**Allowed screw and glide translations**

**Student:** A screw axis turns the crystal and shifts it along the axis. The shift is a length, so why can't it take any value?

**Lecturer:** Because repeating the operation must produce a translation that the lattice already contains. Write (W|w) for the operation x → Wx + w, with W a rotation or reflection and w a vector. The premises are these: the operations form a group, and its pure translations (I|v) are those with v in a three-dimensional lattice T. Carrying out (V|v) first and (W|w) second gives

(W|w)(V|v) = (WV | Wv + w).

Two consequences follow. First, (W|w)(I|v)(W|w)⁻¹ = (I|Wv), so W maps T onto itself. Second, repeated multiplication gives

(W|w)ⁿ = (Wⁿ | (I + W + … + Wⁿ⁻¹)w).

**Student:** But w needn't point along the axis. Doesn't the sideways part spoil the argument?

**Lecturer:** Let W turn by 2π/n, with n ≥ 2, and split w = t + w⊥, with t along the axis. Each power of W leaves t alone, so the sum turns t into nt. Let s be the sum applied to w⊥. Multiplying by W permutes its terms cyclically, because Wⁿ = I, so Ws = s. Yet s is perpendicular to the axis, where W fixes no vector except zero. Hence s = 0 and

(W|w)ⁿ = (I|nt), so nt belongs to T.

The sideways part sets the position of the axis: I − W is invertible in the perpendicular plane, so (I − W)r₀ = w⊥ has a solution r₀ there, and the axis passes through r₀.

**Student:** You now need a lattice vector along the axis. Who says there is one?

**Lecturer:** The same sum does. Applied to any v in T it gives a lattice vector, n times the projection of v on the axis. The vectors of T span space, so some projection is nonzero. Let c be the shortest lattice vector along the axis. All lattice vectors along it are integer multiples of c, since a remainder after division would be shorter. Therefore

nt = mc, or t = (m/n)c, with m an integer.

**Student:** That leaves infinitely many values of m.

**Lecturer:** Multiplying by (I|c) keeps the axis and W, and raises m by n. So m matters modulo n, and we choose m = 0, 1, …, n − 1. The value m = 0 is a pure rotation; the others are the screws n_m. The convention is a right-handed turn by 2π/n about +c together with the shift (m/n)c.

**Student:** And n? I could draw a fivefold screw.

**Lecturer:** Not with this lattice. In a basis of T, W is an integer matrix, so its trace is an integer. The trace doesn't depend on the basis, and for a rotation by φ it equals 1 + 2 cos φ. Thus 2 cos φ is one of −2, −1, 0, 1, 2. For φ = 2π/n with n ≥ 2, this leaves n = 2, 3, 4, 6. Each n has n − 1 screws:

1 + 2 + 3 + 5 = 11.

Allowed and excluded orders are compared here by their values of 2 cos(2π/n), for n from 2 to 12. The orders 2, 3, 4 and 6 give the integers −2, −1, 0 and 1. Your fivefold axis gives 0.618, between 0 and 1, and the orders from 7 to 12 all fall between 1 and 2.

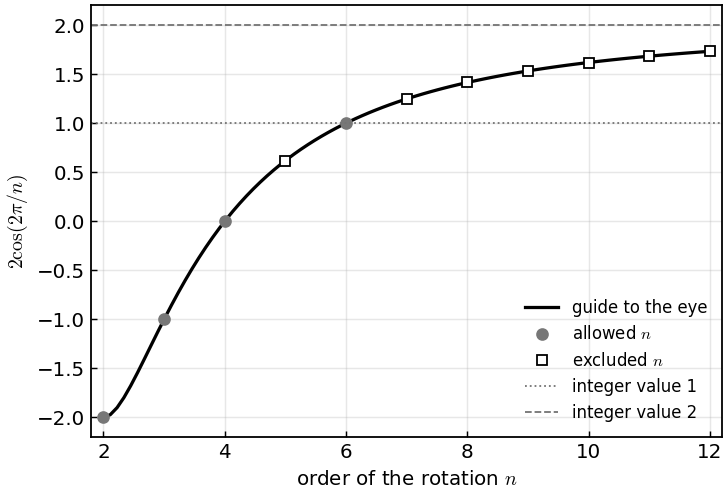

**Student:** You've shown that nothing else is possible. Do all 11 exist?

**Lecturer:** Take a square-prism lattice for n = 2 or 4 and a hexagonal-prism lattice for n = 3 or 6, with c along the prism axis. Then W maps T onto itself. Put t = (m/n)c and collect the operations (Wᵏ | kt + v), with k = 0, …, n − 1 and v in T. A product has the same form; when the exponents add up to n or more, the excess nt = mc is absorbed into T. Inverses are included as well, because each operation has a power that is a pure lattice translation. The pure translations have k = 0, so they are those of T. All 11 exist.

**Student:** Are they really 11 different things? 4₁ and 4₃ look like one staircase seen twice.

**Lecturer:** They are mirror images. Put the origin on the axis and reflect (W|t) in a plane containing the axis. The turn reverses and the shift stays: (W⁻¹|t). The inverse of this operation is (W|−t). Adding c gives the shift

c − (m/n)c = ((n − m)/n)c.

So n_m becomes n_(n−m). The pairs are 3₁/3₂, 4₁/4₃, 6₁/6₅ and 6₂/6₄. The remaining three, 2₁, 4₂ and 6₃, have m = n/2 and are their own mirror images.

**Student:** Now the glide. Same trick with n = 2?

**Lecturer:** Yes. Let σ be the reflection and w = t + w⊥, with t in the plane and w⊥ normal to it. Since σt = t and σw⊥ = −w⊥,

(σ|w)² = (I | w + σw) = (I|2t).

So 2t is a lattice vector lying in the plane. The normal part places the plane at the height w⊥/2.

For every v in T, v + σv is a lattice vector in the plane, and these vectors span the plane. The lattice vectors in the plane therefore form a net with a primitive basis p, q. Modulo that net,

t = 0, p/2, q/2 or (p + q)/2.

The first is a mirror; the other three are glides.

**Student:** Then the d glide breaks your rule. It shifts by a quarter of a diagonal, not a half.

**Lecturer:** It is half of a shorter lattice vector. Take a cell with orthogonal edges a, b, c, each the shortest lattice vector in its direction. For a plane normal to c and t = (a + b)/4, the rule demands that 2t = (a + b)/2 belong to T. The face must be centred.

**Student:** A C-centred cell has that vector. Why ask for F?

**Lecturer:** The squaring rule alone doesn't ask for it. With p = (a + b)/2, this glide is simply p/2. The demand for F comes from a second reflection. Suppose the group also contains h = (R|r), a mirror or glide whose plane is normal to a. Let g = (σ|w) be the d glide, and let r have the component ρc along c. Conjugation gives

hgh⁻¹ = (σ | Rw + r − σr).

Here r − σr = 2ρc, while R reverses a and keeps b and c. Comparing with g,

hgh⁻¹g⁻¹ = (I | −a/2 + 2ρc).

So u = −a/2 + 2ρc is in T. Then u − σu = 4ρc is in T too, which makes 4ρ an integer. If 2ρ were an integer, a/2 would be a lattice vector, contradicting the choice of a. Hence 2ρ is half an odd integer, and (a + c)/2 is in T. Subtracting it from (a + b)/2 gives (b − c)/2. All faces are centred: the cell is F.

**Student:** And where does I come in?

**Lecturer:** With diagonal planes. In a tetragonal or cubic cell, take the plane containing a + b and c, with t = (a + b + c)/4. Now 2t = (a + b + c)/2 must be in T, which is the body-centring vector. A face-centring vector can't accompany it: subtracting (a + b)/2, for example, would leave c/2, shorter than c. Among the cell types P, A, B, C, I and F, this one is I.

**Student:** Show me both rules at work in rutile.

**Lecturer:** Its space group is P4₂/mnm, with a primitive tetragonal cell, so T consists of the integer combinations of a, b and c. In fractional coordinates, with the standard origin, two of its operations are

4₂: (x, y, z) → (½ − y, ½ + x, ½ + z)
n: (x, y, z) → (½ − x, ½ + y, ½ + z).

Apply the first twice: (−x, 1 − y, 1 + z). Apply it four times: (x, y, 2 + z). So 4t = 2c, m = 2 and t = c/2.

**Student:** The shift in the formula is (½, ½, ½), though.

**Lecturer:** The first two halves are the sideways part. The axis satisfies x = ½ − y and y = ½ + x, so it runs through x = 0, y = ½. For the glide, the ½ in the first coordinate places the plane at x = ¼. Applying the glide twice gives (x, 1 + y, 1 + z), so 2t = b + c and t = (b + c)/2.

**Student:** Could that glide be a d glide instead?

**Lecturer:** A shift (b + c)/4 would require (b + c)/2 in T, and a primitive cell doesn't contain it.

For the lengths, the compiled values at 295 K (Burdett 1987) are a = 4.59308 Å and c = 2.95889 Å. Since b is perpendicular to c and has length a,

4₂ axis: |t| = c/2 = 1.479 Å
n glide: |t| = ½√(a² + c²) = 2.732 Å.

Four screw steps advance the crystal by 2c = 5.918 Å, and two glide steps by |b + c| = 5.464 Å. Both totals are lengths of lattice vectors, as the two rules require.